# Entropy produced when CO₂ is suddenly released to atmospheric pressure

## Problem

A gas cylinder in a wafer-processing tool holds $n$ = 0.2 mol of CO₂ at $T_1$ = 300 K and $P_1$ = 5 bar. A weightless piston closes the vertical cylinder. The atmosphere, at $P_2$ = 1 bar, and a stack of weights on the piston together balance the gas pressure.

The model rests on these premises:

- CO₂ is an ideal gas with constant heat capacities and an assumed ratio $\gamma = C_p/C_V$ = 1.3.
- The cylinder and piston are insulating and take up no heat.
- Weights slide off horizontally, so removing them takes no work.
- After each removal the piston comes to rest, and all kinetic energy is dissipated in the gas.
- The atmosphere and the weights exchange work but no heat with the gas, and their entropy stays constant.

Find:

1. the final temperature and volume when all weights are removed at once;
2. the entropy produced;
3. the total entropy produced when the load is reduced in 10 or 100 steps of equal pressure ratio, with the gas settling after each step.

## Solution

Here $C_V$ and $C_p$ are heat capacities of the whole gas sample, in J/K. From $C_p - C_V = nR$,

$$C_V=\frac{nR}{\gamma-1},\qquad C_p=\frac{\gamma nR}{\gamma-1}.$$

### 1. Final state from the first law

Let $r = P_2/P_1$, which is 0.2 here. No heat enters, and the gas pushes back a constant external pressure $P_2$, so

$$C_V(T_2-T_1)=-P_2(V_2-V_1).$$

At both end states the gas is in equilibrium, so $P_2V_2=nRT_2$ and $P_2V_1=r\,nRT_1$. Substitution gives $(C_V+nR)T_2=(C_V+r\,nR)T_1$, or

$$\frac{T_2}{T_1}=\frac{1+(\gamma-1)r}{\gamma}.$$

With the data,

$T_2$ = 300 K × (1 + 0.3 × 0.2)/1.3 = 244.6 K.

The ideal-gas law gives $V_1$ = 998 cm³ and $V_2$ = 4070 cm³. The gas does work $P_2(V_2-V_1)$ = 307 J, which equals its loss of internal energy, $C_V(T_1-T_2)$.

### 2. Entropy from the fundamental relation

Entropy is a state function, so its change can be calculated along a reversible path between the same end states. The relation $dU=T\,dS-P\,dV$, with $dU=C_V\,dT$ and $PV=nRT$, becomes

$$dS=C_V\frac{dT}{T}+nR\frac{dV}{V}=C_p\frac{dT}{T}-nR\frac{dP}{P}.$$

Integration gives

$$\Delta S=C_p\ln\frac{T_2}{T_1}-nR\ln r.$$

With $C_p$ = 7.21 J/K and $nR$ = 1.66 J/K,

$\Delta S$ = −1.47 J/K − (−2.68 J/K) = 1.21 J/K.

The surroundings' entropy is unchanged, so this is the entropy produced.

To find its sign for any load change, insert the temperature ratio and differentiate:

$$\frac{d\Delta S}{dr}=nR\,\frac{r-1}{r\,[1+(\gamma-1)r]}.$$

For $\gamma>1$ the derivative is negative below $r=1$ and positive above it. Since $\Delta S=0$ at $r=1$, every sudden change of load, up or down, produces entropy.

### 3. Dividing the release into steps

At $r=1$ the first derivative vanishes and the second is $nR/\gamma$. A small step therefore produces, to leading order,

$$\Delta S\simeq\frac{nR\,(r-1)^2}{2\gamma}.$$

Applied to the single large release, this expression would give 0.409 J/K, less than half the value found above. The large step needs the full formula.

The pressure ratio $r$ of a single sudden step is varied in the figure, which compares the full entropy production with the small-step expression for $n$ = 0.2 mol and $\gamma$ = 1.3. Both curves touch zero at $r=1$ and agree close to it. Farther away, the small-step expression is too low for a release and too high for an increase in load.

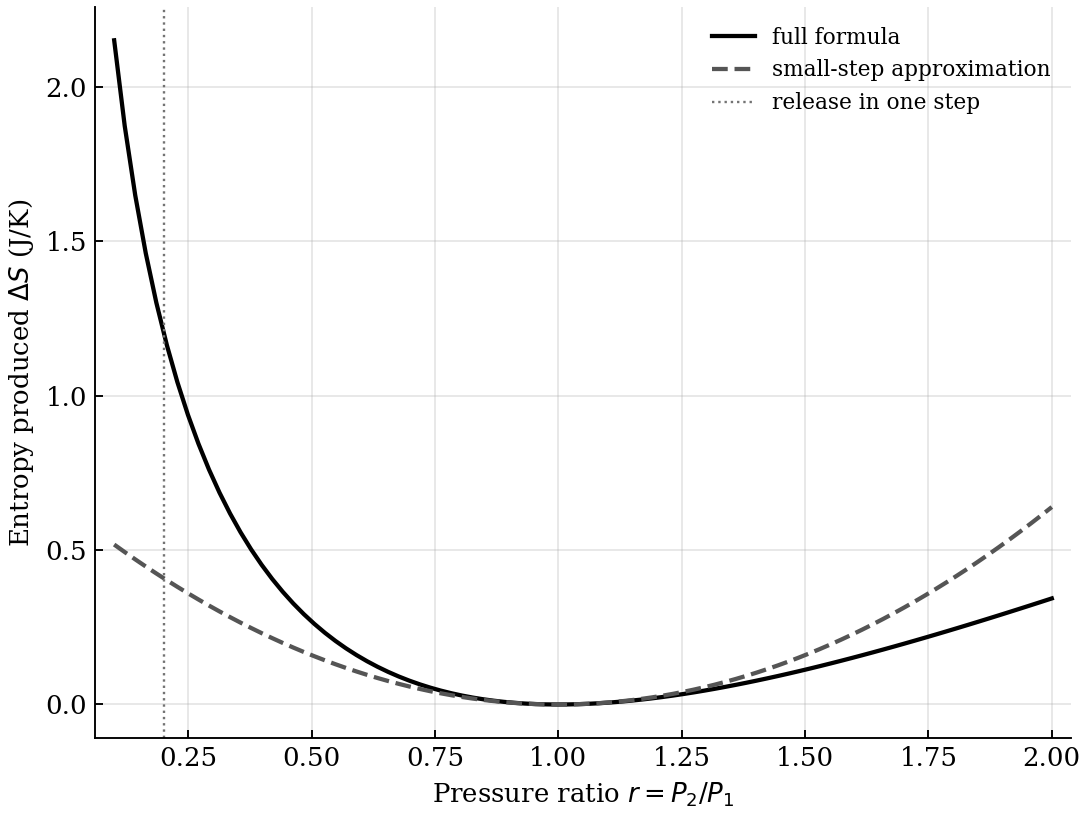

For $N$ equal-ratio steps, each has $r_N=r^{1/N}$, and $r_N-1=(\ln r)/N$ to leading order in $1/N$. The entropy produced in a step depends on its pressure ratio but not on its starting temperature. The total is therefore

$$S_N=N\,\Delta S(r_N)\simeq\frac{nR\,(\ln r)^2}{2\gamma N}.$$

Each step's production falls as $1/N^2$, while the number of steps grows as $N$. The total falls as $1/N$ for large $N$.

The table uses the full formula for each step. The final temperature is $T_N=T_1\{[1+(\gamma-1)r_N]/\gamma\}^N$.

| Steps $N$ | Ratio $r_N$ | Total $S_N$ (J/K) | $N S_N$ (J/K) | Final $T_N$ (K) |
|---:|---:|---:|---:|---:|
| 1 | 0.200 | 1.21 | 1.21 | 244.6 |
| 10 | 0.851 | 0.161 | 1.61 | 211.6 |
| 100 | 0.984 | 0.0165 | 1.65 | 207.4 |

As $N$ grows, $N S_N$ approaches $nR(\ln r)^2/(2\gamma)$ = 1.66 J/K.

Adding the entropy changes of all steps gives $S_N=C_p\ln(T_N/T_1)-nR\ln r$. Since $S_N$ tends to zero, the final temperature tends to the reversible adiabatic value

$$T_{\mathrm{rev}}=T_1\,r^{(\gamma-1)/\gamma},$$

which is 206.9 K. The sudden release leaves the gas warmer, at 244.6 K, because it extracts less work from the same initial state.